# Electronegativity equalisation with Coulomb coupling

**1. At the energy function: the premises.** Take $N\ge 2$ atoms at fixed, distinct positions $\mathbf R_i$. Atom $i$ carries the net charge $q_ie$, with $e$ the positive elementary charge, so $q_i$ is a pure number that is positive when the atom has lost electrons. Three premises define the model.

- (P1) Each $q_i$ is a continuous real variable. The energy of atom $i$, counted from the neutral atom, is $\chi_iq_i+\tfrac12J_{ii}q_i^2$, with constants $\chi_i$ and $J_{ii}>0$ that do not depend on the surroundings.
- (P2) Each pair of atoms adds $J_{ij}q_iq_j$, where $J_{ij}=J_{ji}$ depends on their distance and not on the charges.
- (P3) Charge may move between any two atoms, subject to the single constraint $\sum_iq_i=Q$.

The total energy is then

$$E=\sum_i\left(\chi_iq_i+\tfrac12J_{ii}q_i^2\right)+\sum_{i<j}J_{ij}q_iq_j=\boldsymbol\chi^{T}\mathbf q+\tfrac12\,\mathbf q^{T}\mathbf J\,\mathbf q. \tag{1}$$

The sum over $i<j$ counts each pair once. The matrix product counts it twice, which the factor $\tfrac12$ corrects. All $\chi_i$ and $J_{ij}$ are energies. We use SI units and write $k=e^2/(4\pi\varepsilon_0)$.

**2. At the coefficients: what fixes them.** Let $\mathrm{IE}_i$ be the energy needed to remove an electron from the neutral atom, and $\mathrm{EA}_i$ the energy released when it gains one. We require the parabola of (P1) to pass through the cation at $q_i=+1$ and the anion at $q_i=-1$:

$$\chi_i+\tfrac12J_{ii}=\mathrm{IE}_i,\qquad -\chi_i+\tfrac12J_{ii}=-\mathrm{EA}_i .$$

Subtracting and adding these conditions gives

$$\chi_i=\tfrac12(\mathrm{IE}_i+\mathrm{EA}_i),\qquad J_{ii}=\mathrm{IE}_i-\mathrm{EA}_i. \tag{2}$$

Thus $\chi_i$ is the Mulliken electronegativity. Hardness here means $J_{ii}$, the full second derivative; a hardness $\eta_i$ defined by writing the quadratic term as $\eta_iq_i^2$ equals $J_{ii}/2$.

**3. At the word "equalisation": which quantities become equal.** The $\chi_i$ are constants. The quantities that respond to charge transfer are the derivatives of (1), the effective electronegativities

$$\chi_i^{\mathrm{eff}}=\frac{\partial E}{\partial q_i}=\chi_i+J_{ii}q_i+\sum_{j\ne i}J_{ij}q_j .$$

Moving a small positive charge $e\,\delta$ from atom $j$ to atom $i$ changes the energy by $(\chi_i^{\mathrm{eff}}-\chi_j^{\mathrm{eff}})\,\delta$ to first order. The energy therefore falls when electrons move towards the atom of larger $\chi^{\mathrm{eff}}$. Every change allowed by (P3) is a sum of such transfers, so $E$ is stationary if and only if all the derivatives share one value $\lambda$:

$$\chi_i+\sum_jJ_{ij}q_j=\lambda,\qquad i=1,\dots,N. \tag{3}$$

These are also the stationarity conditions of $E-\lambda(\sum_iq_i-Q)$, so $\lambda$ is the Lagrange multiplier. Its meaning follows by varying $Q$ along a family of solutions with energy $E^*(Q)$. By the chain rule,

$$\frac{dE^*}{dQ}=\sum_i\chi_i^{\mathrm{eff}}\frac{dq_i}{dQ}=\lambda\sum_i\frac{dq_i}{dQ}=\lambda .$$

Hence $\lambda$ is the electronegativity of the whole molecule. Adding electrons lowers $Q$, so the electronic chemical potential is $-\lambda$.

**4. At the linear system: why it has a border, and when it can be solved.** Equations (3) contain $N+1$ unknowns, and the constraint supplies the last equation. With $\mathbf 1$ a column of $N$ ones,

$$\mathbf M\begin{pmatrix}\mathbf q\\-\lambda\end{pmatrix}=\begin{pmatrix}-\boldsymbol\chi\\Q\end{pmatrix},\qquad \mathbf M=\begin{pmatrix}\mathbf J&\mathbf 1\\\mathbf 1^{T}&0\end{pmatrix}. \tag{4}$$

Taking $-\lambda$ as the unknown makes the bordered matrix $\mathbf M$ symmetric.

To solve (4), build the constraint into the variables. Let $\mathbf e_i$ be the unit columns, and let $\mathbf Z$ be the $N\times(N-1)$ matrix with columns $\mathbf e_a-\mathbf e_N$ for $a=1,\dots,N-1$. Each allowed charge vector has a unique form $\mathbf q=Q\,\mathbf e_N+\mathbf Z\mathbf y$, where $\mathbf y$ lists the first $N-1$ charges. Since $\mathbf Z^T\mathbf 1=0$, multiplying (3) by $\mathbf Z^T$ removes $\lambda$:

$$\mathbf K\mathbf y=-\mathbf Z^T(\boldsymbol\chi+Q\,\mathbf J\mathbf e_N),\qquad \mathbf K=\mathbf Z^T\mathbf J\mathbf Z. \tag{5}$$

The electronegativities enter (5) through their differences. Adding one constant to all of them shifts $\lambda$ by that constant and leaves the charges unchanged.

The square matrix $\mathbf T=(\mathbf Z,\mathbf e_N)$ is triangular with unit diagonal, so its determinant is 1. Multiply $\mathbf M$ on the right by the block-diagonal matrix $\mathrm{diag}(\mathbf T,1)$ and on the left by the transpose of that matrix. The determinant is unchanged, the leading block of size $N-1$ becomes $\mathbf K$, and the border becomes $\mathbf T^T\mathbf 1=\mathbf e_N$. The last row and the last column now each hold a single nonzero entry, a 1 in position $N$. Expanding along both leaves $\mathbf K$ and one minus sign:

$$\det\mathbf M=-\det\mathbf K. \tag{6}$$

The bordered system therefore has a unique solution if and only if $\mathbf K$ is nonsingular.

**5. At the word "minimising": stationary is a weaker condition.** Let $\mathbf q^*$ solve (4), and displace it by any allowed vector $\boldsymbol\delta=\mathbf Z\mathbf u$. Because (1) is quadratic, its expansion ends at second order:

$$E(\mathbf q^*+\boldsymbol\delta)-E(\mathbf q^*)=\boldsymbol\delta^T(\boldsymbol\chi+\mathbf J\mathbf q^*)+\tfrac12\boldsymbol\delta^T\mathbf J\boldsymbol\delta=\tfrac12\mathbf u^T\mathbf K\mathbf u. \tag{7}$$

The linear term vanishes because it equals $\lambda\,\boldsymbol\delta^T\mathbf 1$ by (3). If $\mathbf K$ is positive definite, $\mathbf q^*$ is the unique global minimum. If $\mathbf K$ has a negative eigenvalue, the energy falls without bound along the corresponding eigenvector, even when (4) has a unique solution. A positive definite $\mathbf J$ is sufficient for a minimum, since $\mathbf u^T\mathbf K\mathbf u=\boldsymbol\delta^T\mathbf J\boldsymbol\delta$. It is not necessary, because (7) probes no direction that changes the total charge.

**6. At the diatomic formula: the origin of $-2J_{AB}$.** For atoms A and B at distance $R$, put $q_B=Q-q_A$ and equate the two effective electronegativities:

$$\chi_A+J_{AA}q_A+J_{AB}(Q-q_A)=\chi_B+J_{BB}(Q-q_A)+J_{AB}q_A .$$

Define

$$\Delta\chi=\chi_B-\chi_A,\qquad S=J_{AA}+J_{BB},\qquad D(R)=S-2J_{AB}(R).$$

Collecting the terms in $q_A$ gives, for $D\ne0$,

$$q_A=\frac{\Delta\chi+Q\,(J_{BB}-J_{AB})}{D}. \tag{8}$$

Here $\mathbf K$ is the single number $D$, and $\det\mathbf M=-D$.

From now on the molecule is neutral, $Q=0$, and B is the more electronegative atom, $\Delta\chi>0$. For trial charges $q$ on A and $-q$ on B, (1) becomes

$$E(q)=-\Delta\chi\,q+\tfrac12Sq^2-J_{AB}q^2=-\Delta\chi\,q+\tfrac12Dq^2. \tag{9}$$

The pair term is negative because the charges are opposite. It has no factor $\tfrac12$, so it contributes $-2J_{AB}$ to the curvature. For $D>0$ the minimum lies at

$$q_A=-q_B=\frac{\chi_B-\chi_A}{J_{AA}+J_{BB}-2J_{AB}(R)},\qquad E^*=-\frac{\Delta\chi^2}{2D}. \tag{10}$$

A positive coupling lowers the curvature and so increases the transfer.

Inserting (10) into $\lambda=\chi_A+(J_{AA}-J_{AB})q_A$ gives the common electronegativity,

$$\lambda=\frac{(J_{BB}-J_{AB})\chi_A+(J_{AA}-J_{AB})\chi_B}{D}. \tag{11}$$

The two weights add up to 1. For $D>0$, $\lambda$ lies between $\chi_A$ and $\chi_B$ as long as $J_{AB}$ does not exceed the smaller hardness. Beyond that, one weight is negative and $\lambda$ lies outside the interval.

**7. At the pole: what happens with point charges.** Choose the unshielded coupling $J_{AB}=k/R$. Then

$$D=S\left(1-\frac{R_c}{R}\right),\qquad q_A=\frac{q_\infty}{1-R_c/R},\qquad R_c=\frac{2k}{S},\qquad q_\infty=\frac{\Delta\chi}{S}. \tag{12}$$

The system is singular where $2k/R$ reaches $J_{AA}+J_{BB}$, and (9) distinguishes three cases.

- For $R>R_c$ the stationary point is a minimum. Its charge diverges as $R$ decreases to $R_c$.
- At $R=R_c$ the energy is the sloping line $-\Delta\chi\,q$, and (4) has no solution.
- For $R<R_c$ the stationary charge on A is negative. This reversed polarity belongs to a maximum of an energy that is unbounded below.

The charge leaves the interval $|q|\le1$, spanned by the three points used in (2), before the pole is reached. Setting $D=\Delta\chi$ shows that, for $S>\Delta\chi$, it passes 1 at

$$R_1=\frac{2k}{S-\Delta\chi}>R_c .$$

The matrix $\mathbf J$ itself becomes singular where $J_{AB}^2=J_{AA}J_{BB}$, at $R_J=k/\sqrt{J_{AA}J_{BB}}$. The geometric mean of two unequal hardnesses is smaller than their arithmetic mean, so in that case $R_J>R_c$. The charge (12) passes smoothly through $R_J$. Between $R_c$ and $R_J$ the constrained minimum exists although $\mathbf J$ has a negative eigenvalue.

**8. At the word "shielding": a coupling that removes the pole.** The pole arises because $k/R$ grows without bound while the diagonal elements stay finite. To put both on the same footing, add a premise.

- (P4) The charge of atom $i$ is spread over the normalised Gaussian cloud $\rho_i=(2\pi\sigma_i^2)^{-3/2}\exp(-|\mathbf r-\mathbf R_i|^2/2\sigma_i^2)$. Every $J_{ij}$, the diagonal elements included, is the Coulomb integral $k\iint\rho_i(\mathbf r)\rho_j(\mathbf r')\,|\mathbf r-\mathbf r'|^{-1}d^3r\,d^3r'$.

The Fourier transform of the cloud is $\tilde\rho_i(\mathbf p)=\exp(-p^2\sigma_i^2/2-i\,\mathbf p\cdot\mathbf R_i)$, and that of $1/r$ is $4\pi/p^2$. The convolution theorem and Parseval's theorem give

$$J_{ij}=\frac{k}{2\pi^2}\int\frac{\tilde\rho_i^{\,*}\tilde\rho_j}{p^2}\,d^3p,\qquad \mathbf q^T\mathbf J\mathbf q=\frac{k}{2\pi^2}\int\frac{\left|\sum_iq_i\tilde\rho_i\right|^2}{p^2}\,d^3p. \tag{13}$$

The second integral is positive unless the sum in it vanishes identically. Suppose that some charges are nonzero, and divide the sum by the Gaussian factor of the narrowest charged cloud. At large $p$ the terms of wider clouds die away. What remains is a sum of plane waves with distinct $\mathbf R_i$, whose mean square over $\mathbf p$ is the sum of their $q_i^2$ and is positive. So the sum cannot vanish identically, $\mathbf J$ is positive definite, and by (7) a unique minimum exists for any number of atoms at distinct positions.

To evaluate the coupling, put $w^2=2(\sigma_i^2+\sigma_j^2)$ and integrate over the directions of $\mathbf p$:

$$J_{ij}(R)=\frac{2k}{\pi R}\int_0^\infty e^{-p^2w^2/4}\,\frac{\sin pR}{p}\,dp=\frac kR\,\operatorname{erf}\frac Rw. \tag{14}$$

For the last step, differentiate the integral with respect to $R$. The result is the Gaussian cosine integral $(\sqrt\pi/w)\,e^{-R^2/w^2}$, and integrating this from $R=0$ gives $(\pi/2)\operatorname{erf}(R/w)$.

The limit $R\to0$ of (14) is $2k/(\sqrt\pi\,w)$. For a cloud with itself $w=2\sigma_i$, so the hardness fixes the width and no new parameter enters:

$$\sigma_i=\frac{k}{\sqrt\pi\,J_{ii}}. \tag{15}$$

The equivalent form $J_{AB}=\dfrac{2k}{\sqrt\pi\,w}\displaystyle\int_0^1e^{-R^2t^2/w^2}dt$ shows that the coupling decreases with $R$. With (15), for $R>0$,

$$J_{AB}(R)<J_{AB}(0)=\frac{\sqrt2\,J_{AA}J_{BB}}{\sqrt{J_{AA}^2+J_{BB}^2}}\le\sqrt{J_{AA}J_{BB}}\le\frac S2 .$$

Both of the last two steps use the inequality of the arithmetic and geometric means. Thus $D>0$, and $q_A$ decreases steadily with distance. Since $\operatorname{erf}(R/w)<1$, the shielded charge is smaller than the point-charge result at every $R>R_c$.

**9. At the bond length: it has to be supplied.** Differentiating $E^*$ in (10), with $dD/dR=-2\,dJ_{AB}/dR$, gives

$$\frac{dE^*}{dR}=\frac{\Delta\chi^2}{2D^2}\frac{dD}{dR}=-q_A^2\,\frac{dJ_{AB}}{dR}. \tag{16}$$

This equals the derivative of (9) at fixed charge, because the energy is stationary in $q$. Both couplings decrease with $R$, so $dE^*/dR>0$ wherever $D>0$. The force is attractive throughout, and (1) yields no equilibrium distance. The bond length $R_e$ is therefore an input.

**10. At large distance: why a charge remains.** Both couplings vanish as $R\to\infty$, so $q_A\to q_\infty$, which is not zero. Expanding (10) for point charges gives

$$E^*=-\frac{\Delta\chi^2}{2S}-\frac{k\,q_\infty^2}{R}+O(R^{-2}).$$

The model separates into two fractionally charged atoms that attract each other and lie below the neutral pair in energy.

To locate the cause, use (2) to write the energy of the ion pair $\mathrm A^+\mathrm B^-$ as

$$E_{\mathrm{ion}}=E(1)=\tfrac12D-\Delta\chi=\mathrm{IE}_A-\mathrm{EA}_B-J_{AB}.$$

Eliminating $\Delta\chi$ from (9) and (10) gives

$$E(q)=q\,E_{\mathrm{ion}}-\tfrac12D\,q(1-q),\qquad q_A=\frac12-\frac{E_{\mathrm{ion}}}{D}. \tag{17}$$

Now take the neutral pair and the ion pair at infinite separation as two orthogonal quantum states with no Hamiltonian matrix element between them. A superposition with weight $q$ on the ion pair has mean charge $qe$ on A and mean energy $qE_{\mathrm{ion}}$. If $\mathrm{IE}_A>\mathrm{EA}_B$, the lowest such state has $q=0$. The parabola (17) agrees with this straight line at $q=0$ and $q=1$, but lies below it by $\tfrac12Sq(1-q)$ in between. The residual charge thus comes from using the parabola at fractional charges, as (P1) prescribes, while (P3) permits transfer over any distance.

Equation (17) also shows that half an electron has been transferred where the ion pair and the neutral pair have equal energy. For point charges and $\mathrm{IE}_A>\mathrm{EA}_B$, this happens at

$$R_x=\frac{k}{\mathrm{IE}_A-\mathrm{EA}_B}.$$

**11. In numbers: a model NaCl molecule from $R_e$ outwards.** Let A stand for Na and B for Cl. Take the assumed round parameters $\chi_A$ = 3 eV, $\chi_B$ = 8 eV, $J_{AA}$ = 5 eV and $J_{BB}$ = 10 eV, and an assumed bond length $R_e$ = 2.4 Å. All results below belong to this model. They rest on (P1) to (P3) with $Q=0$, together with either point charges or (P4).

With $k$ = 14.40 eV Å, the point-charge pole lies at $R_c$ = 1.92 Å, and $\mathbf J$ is singular at $R_J$ = 2.04 Å. The charge passes 1 at $R_1$ = 2.88 Å and $\tfrac12$ at $R_x$ = 5.76 Å. For the Gaussian clouds, (15) gives $\sigma_A$ = 1.62 Å and $\sigma_B$ = 0.812 Å, so that $w$ = 2.57 Å. Equations (10), (12) and (14) then give the following values.

| $R$ (Å) | $D$, point (eV) | $q_A$, point | $D$, Gaussian (eV) | $q_A$, Gaussian | $E^*$, Gaussian (eV) |
|---|---|---|---|---|---|
| 2.4 | 3.00 | 1.667 | 5.24 | 0.955 | -2.387 |
| 3 | 5.40 | 0.926 | 6.35 | 0.788 | -1.969 |
| 4 | 7.80 | 0.641 | 8.00 | 0.625 | -1.563 |
| 6 | 10.20 | 0.490 | 10.20 | 0.490 | -1.225 |
| 10 | 12.12 | 0.413 | 12.12 | 0.413 | -1.031 |
| 100 | 14.71 | 0.340 | 14.71 | 0.340 | -0.850 |
| $\infty$ | 15.00 | 0.333 | 15.00 | 0.333 | -0.833 |

The bond length lies between $R_c$ and $R_1$, so point charges give a true minimum there, but one that transfers more than one electron. Their coupling at $R_e$, 6.00 eV, exceeds $J_{AA}$, and (11) gives $\lambda$ = 1.33 eV, below both atomic electronegativities. The Gaussian coupling at $R_e$ is 4.88 eV, smaller than either hardness. It gives $\lambda$ = 3.11 eV, between the atomic values, and a charge that stays below 1 from $R_e$ outwards.

The charge $q_A$ on Na is plotted against the distance $R$ for both couplings, with $\Delta\chi$ = 5 eV, $J_{AA}$ = 5 eV and $J_{BB}$ = 10 eV held fixed. As the atoms approach, the point-charge curve passes 1 at $R_1$ = 2.88 Å and climbs towards the pole at $R_c$ = 1.92 Å, just left of the plotted range, while the Gaussian curve reaches only 0.955 at $R_e$. At larger distances the two curves merge and fall slowly towards $q_\infty$, not towards zero.

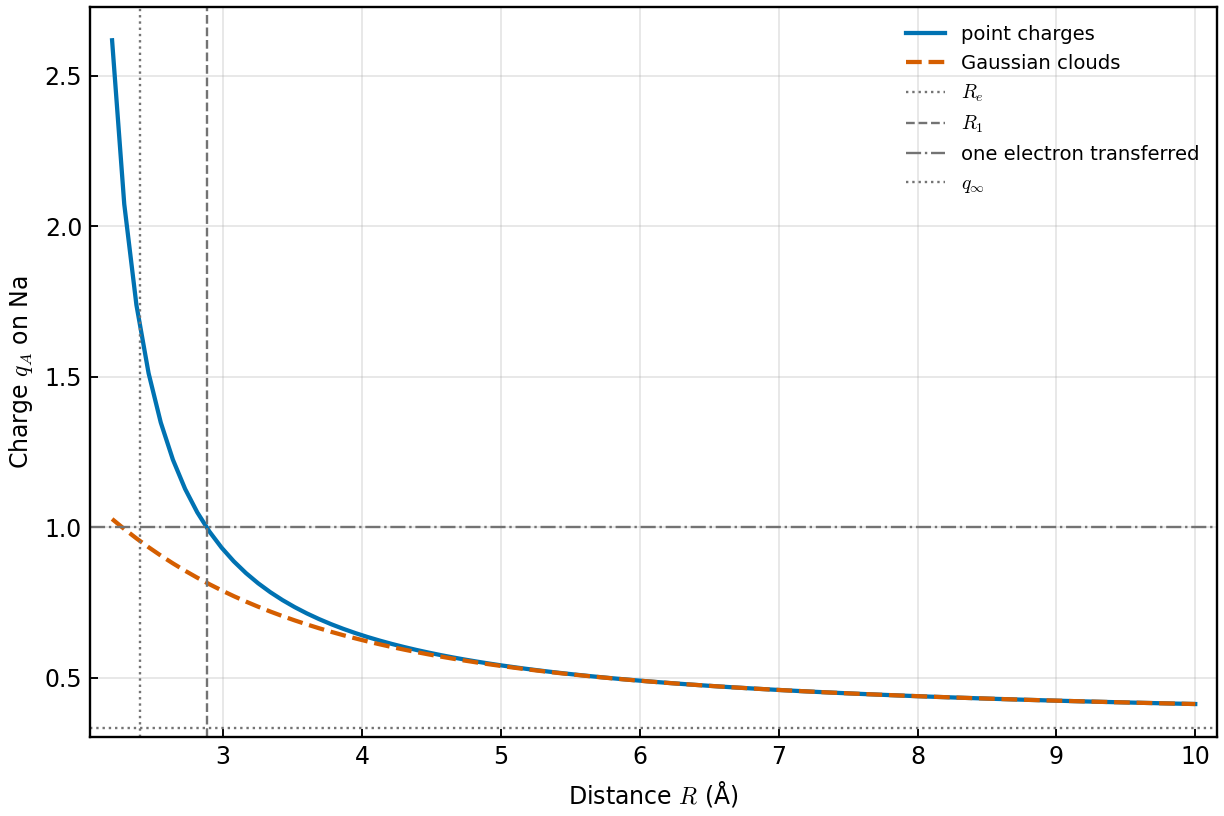

At 6 Å the two charges already agree to better than one part in a thousand, and both tend to $q_\infty$ = 0.333. At infinite separation the transfer of a whole electron costs $\mathrm{IE}_A-\mathrm{EA}_B$ = 2.50 eV. The first term of $E(q)$ in (17), evaluated at $q_\infty$, is then 0.833 eV. The second term subtracts 1.667 eV, which leaves the separated model atoms at -0.833 eV relative to the neutral pair.